Mean-field grain growth from the thermodynamic extremal principle

A polycrystal modelled as spherical grains with radii Rᵢ and a fixed total volume evolves according to

  Ṙᵢ = 2Mγ (1/Rc − 1/Rᵢ),  Rc = ⟨R²⟩/⟨R⟩.

Here γ is the grain-boundary energy per area, M is the boundary mobility, a dot means a time derivative, and ⟨…⟩ is the number average over the grains present. The derivation has two parts. Sections 2 to 4 turn the extremal principle into linear equations for the rates, and sections 5 and 6 apply these equations to grains.

1. Premises and conventions

(a) The system is closed, has uniform and constant temperature T and pressure, and exchanges no work other than volume work. Then −dG/dt = Q, where G is the Gibbs energy and the dissipation Q is T times the rate of entropy production.

(b) The state is described by parameters q₁ … q_N with rates xᵢ = dqᵢ/dt. G depends on the qᵢ. Q is a positive definite quadratic form in the rates,

  Q(x) = Σᵢⱼ Aᵢⱼ xᵢ xⱼ,  Aᵢⱼ = Aⱼᵢ,

whose coefficients may depend on the qᵢ.

(c) The extremal principle is postulated: at a given state, the actual rates maximise Q among all rates that satisfy the balance Q = −dG/dt and the linear constraint Σᵢ aᵢxᵢ = 0. Rates that satisfy both conditions are called admissible.

(d) The material is a single phase. Each grain is represented by a sphere of its own volume, and the total volume V of the grains is constant. The bulk part of G is therefore constant.

(e) All boundaries have the same γ and the same M, both positive and independent of grain size. A boundary element under a driving pressure P moves along its normal with velocity v = MP.

(f) Mean-field premise: the whole surface of grain i moves with velocity Ṙᵢ, and the grains are coupled through the volume constraint alone.

(g) Every boundary is shared by two grains, so half of each sphere's area is assigned to its grain, both in G and in Q.

2. From the principle to linear equations

Write Gᵢ = ∂G/∂qᵢ. Since G depends on time through the qᵢ, dG/dt = Σᵢ Gᵢxᵢ. The state is fixed during the maximisation, so Gᵢ, aᵢ and Aᵢⱼ are constants and the rates are the variables.

With multipliers λ for the balance and β for the linear constraint, the function to make stationary is

  L = Q + λ (Q + Σᵢ Gᵢxᵢ) + β Σᵢ aᵢxᵢ.

Setting ∂L/∂xᵢ = 0 gives

  (1 + λ) ∂Q/∂xᵢ + λGᵢ + βaᵢ = 0.  (1)

To find λ, multiply (1) by xᵢ and sum over i. Three facts are used:

  Σᵢ xᵢ ∂Q/∂xᵢ = 2Q, by Euler's theorem for a quadratic form;
  Σᵢ Gᵢxᵢ = −Q, by the balance;
  Σᵢ aᵢxᵢ = 0, by the constraint.

The sum becomes

  2(1 + λ)Q − λQ = (2 + λ)Q = 0.

For a state that is dissipating, Q > 0 and hence λ = −2. Inserting this in (1) and writing μ = β/2 gives

  ½ ∂Q/∂xᵢ = −Gᵢ + μaᵢ.  (2)

Without the linear constraint the last term is absent, and the principle reads

  ∂G/∂qᵢ = −½ ∂Q/∂q̇ᵢ.

The factor ½ comes from the quadratic form of Q: the balance fixes λ through Euler's theorem.

3. The stationary point is the maximum

Stationarity alone does not distinguish a maximum from a minimum, so this has to be shown. Let y be a set of rates that satisfies (2) and the constraint Σᵢ aᵢyᵢ = 0. Since ½ ∂Q/∂xᵢ taken at y equals Σⱼ Aᵢⱼyⱼ, equation (2) reads

  Σⱼ Aᵢⱼyⱼ = −Gᵢ + μaᵢ.  (3)

Step 1. Multiply (3) by yᵢ and sum. The μ term vanishes by the constraint, which leaves Q(y) = −Σᵢ Gᵢyᵢ. So y satisfies the balance and is admissible.

Step 2. Let x be any other admissible set of rates. Multiply (3) by xᵢ and sum. The μ term vanishes again, and

  Σᵢⱼ Aᵢⱼxᵢyⱼ = −Σᵢ Gᵢxᵢ = Q(x),

where the last equality is the balance for x.

Step 3. Expand the quadratic form of the difference and insert step 2:

  Q(y − x) = Q(y) − 2 Σᵢⱼ Aᵢⱼxᵢyⱼ + Q(x) = Q(y) − Q(x).

The left side is positive for x ≠ y because Q is positive definite. Hence Q(y) > Q(x) for every other admissible x, and y is the unique maximum. This argument does not need Q(y) > 0, so it also covers a state in which the solution of (2) is y = 0.

4. What has to be supplied for a given system

Equation (2) requires three ingredients: G as a function of the parameters, Q as a function of the rates, and the coefficients aᵢ of the constraint. For grain growth the parameters are the radii, qᵢ = Rᵢ and xᵢ = Ṙᵢ.

5. Gibbs energy, dissipation and constraint for grains

Gibbs energy. The area assigned to grain i is half of 4πRᵢ². Apart from the constant bulk part,

  G = Σᵢ 2πRᵢ²γ,  ∂G/∂Rᵢ = 4πRᵢγ.

Dissipation. A driving pressure P that moves a boundary with velocity v dissipates the power Pv per area. With v = MP this is v²/M. The assigned area 2πRᵢ² moves with v = Ṙᵢ, so

  Q = Σᵢ 2πRᵢ²Ṙᵢ²/M,  ½ ∂Q/∂Ṙᵢ = 2πRᵢ²Ṙᵢ/M.

This form is diagonal with positive coefficients and therefore positive definite, as premise (b) demands.

Constraint. The time derivative of V = Σᵢ (4π/3)Rᵢ³ must vanish:

  Σᵢ 4πRᵢ²Ṙᵢ = 0,  so aᵢ = 4πRᵢ².

6. The growth law

Inserting the three ingredients in (2) gives

  2πRᵢ²Ṙᵢ/M = −4πRᵢγ + 4πRᵢ²μ.

Multiplication by M/(2πRᵢ²) yields

  Ṙᵢ = 2(μ − γ/Rᵢ)M.  (4)

The multiplier μ has the dimension of a pressure and is the same for all grains. The volume constraint determines it. Inserting (4) in Σᵢ Rᵢ²Ṙᵢ = 0 gives

  μ Σᵢ Rᵢ² = γ Σᵢ Rᵢ.

Define Rc = γ/μ. Then

  Rc = Σᵢ Rᵢ² / Σᵢ Rᵢ = ⟨R²⟩/⟨R⟩,  (5)

and (4) becomes

  Ṙᵢ = 2Mγ (1/Rc − 1/Rᵢ).  (6)

By section 3 these rates are the unique maximum. If all radii are equal, Rc equals the common radius and all rates are zero.

A grain whose radius reaches zero is removed from the sums. Its contributions to Σᵢ Rᵢ, Σᵢ Rᵢ² and Σᵢ Rᵢ³ are zero at that moment, so Rc, G and V do not jump. Equation (6) then continues with the remaining grains.

7. Consequences

Which grains grow. By (6), a grain grows if Rᵢ > Rc and shrinks if Rᵢ < Rc. From (5),

  Rc − ⟨R⟩ = (⟨R²⟩ − ⟨R⟩²)/⟨R⟩ ≥ 0,

because the numerator is the variance of the radii. A grain with a radius between ⟨R⟩ and Rc therefore shrinks although it is larger than the mean.

Rate of energy release. Inserting (6) in Q gives

  Q = 8πMγ² Σᵢ (Rᵢ/Rc − 1)² = 8πMγ²N (⟨R²⟩/Rc² − 2⟨R⟩/Rc + 1).

By (5), ⟨R²⟩/Rc² = ⟨R⟩/Rc, and ⟨R⟩/Rc = ⟨R⟩²/⟨R²⟩. Hence

  Q = 8πMγ²N (1 − ⟨R⟩²/⟨R²⟩).  (7)

The release of boundary energy is driven by the spread of the radii and vanishes when they are all equal.

Parabolic coarsening. Suppose in addition that N is large enough to be treated as a smooth function of time, and that the distribution of u = R/Rc does not change with time. Let a = ⟨u⟩. Equation (5) gives ⟨u²⟩ = a. Constant V makes N Rc³ constant, so G = 2πγaN Rc² is proportional to 1/Rc, and

  −dG/dt = (G/Rc) dRc/dt = 2πγaN Rc dRc/dt.

Equation (7) gives Q = 8πMγ²N(1 − a). Equating the two,

  d(Rc²)/dt = 8Mγ (1 − a)/a.  (8)

The right side is constant, so Rc² grows linearly with time.

A distribution of this kind. Let n(R,t) = C Rc⁻⁴ p(u) be the number of grains per radius interval, with constant C. Conservation of grains along the radius axis requires ∂n/∂t + ∂(nṘ)/∂R = 0. With K = Rc dRc/dt and (6) this becomes

  K (4p + u dp/du) = 2Mγ d/du[(1 − 1/u)p].

For the choice K = Mγ/2 it rearranges to

  (1/p) dp/du = 4(1 − u²)/[u(2 − u)²],

which integrates to

  p(u) ∝ u (2 − u)⁻⁵ exp[−6/(2 − u)] for 0 < u < 2,  p = 0 for u ≥ 2.

The form of n keeps ∫R³n dR constant, and R³nṘ vanishes at both ends of the distribution. Therefore ∫R²Ṙn dR = 0, which is condition (5). Here d(Rc²)/dt = Mγ, and (8) then gives a = 8/9.

8. Numerical illustration: model austenite at 1400 K

Take a single-phase model austenite with an assumed boundary energy γ = 0.8 J/m² and an assumed mobility M = 2 × 10⁻¹³ m⁴/(J s) at this temperature. The model sample contains equal numbers of grains with the assumed radii 10, 20, 30 and 50 µm.

The averages are ⟨R⟩ = 27.5 µm and ⟨R²⟩ = 975 µm². Equation (5) gives

  Rc = 35.5 µm.

Equation (6) then gives the momentary rates:

  R = 10 µm: Ṙ = −23.0 nm/s
  R = 20 µm: Ṙ = −6.97 nm/s
  R = 30 µm: Ṙ = −1.64 nm/s
  R = 50 µm: Ṙ = 2.63 nm/s

The grains of 30 µm lie between ⟨R⟩ and Rc: they are larger than the mean and still shrink. The largest grains take up the volume that the other three classes lose, since the rates satisfy Σᵢ Rᵢ²Ṙᵢ = 0.

The growth rate changes sign at Rc, to the right of the mean radius, and small grains shrink much faster than the largest ones grow. The curve shows equation (6) as a function of R, with γ = 0.8 J/m², M = 2 × 10⁻¹³ m⁴/(J s) and Rc = 35.5 µm held fixed, and the points are the four classes of the sample.

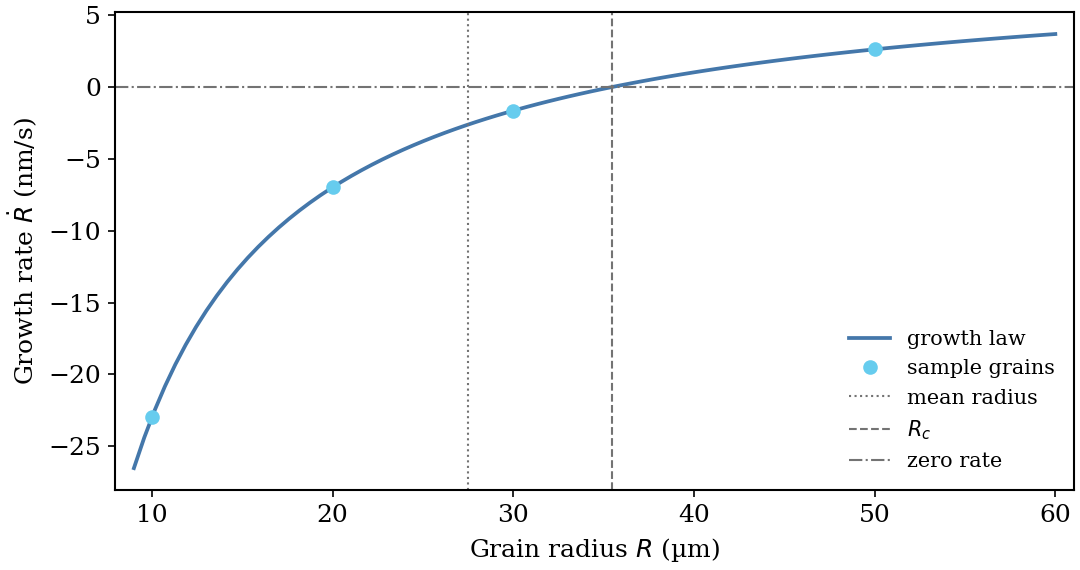

Dividing (7) by V = (4π/3)N⟨R³⟩ gives the energy released per volume and time,

  Q/V = 6Mγ² (1 − ⟨R⟩²/⟨R²⟩)/⟨R³⟩ = 4.28 W/m³.

By premise (a), division by T gives an entropy production of 0.00306 W/(m³ K) in this model sample.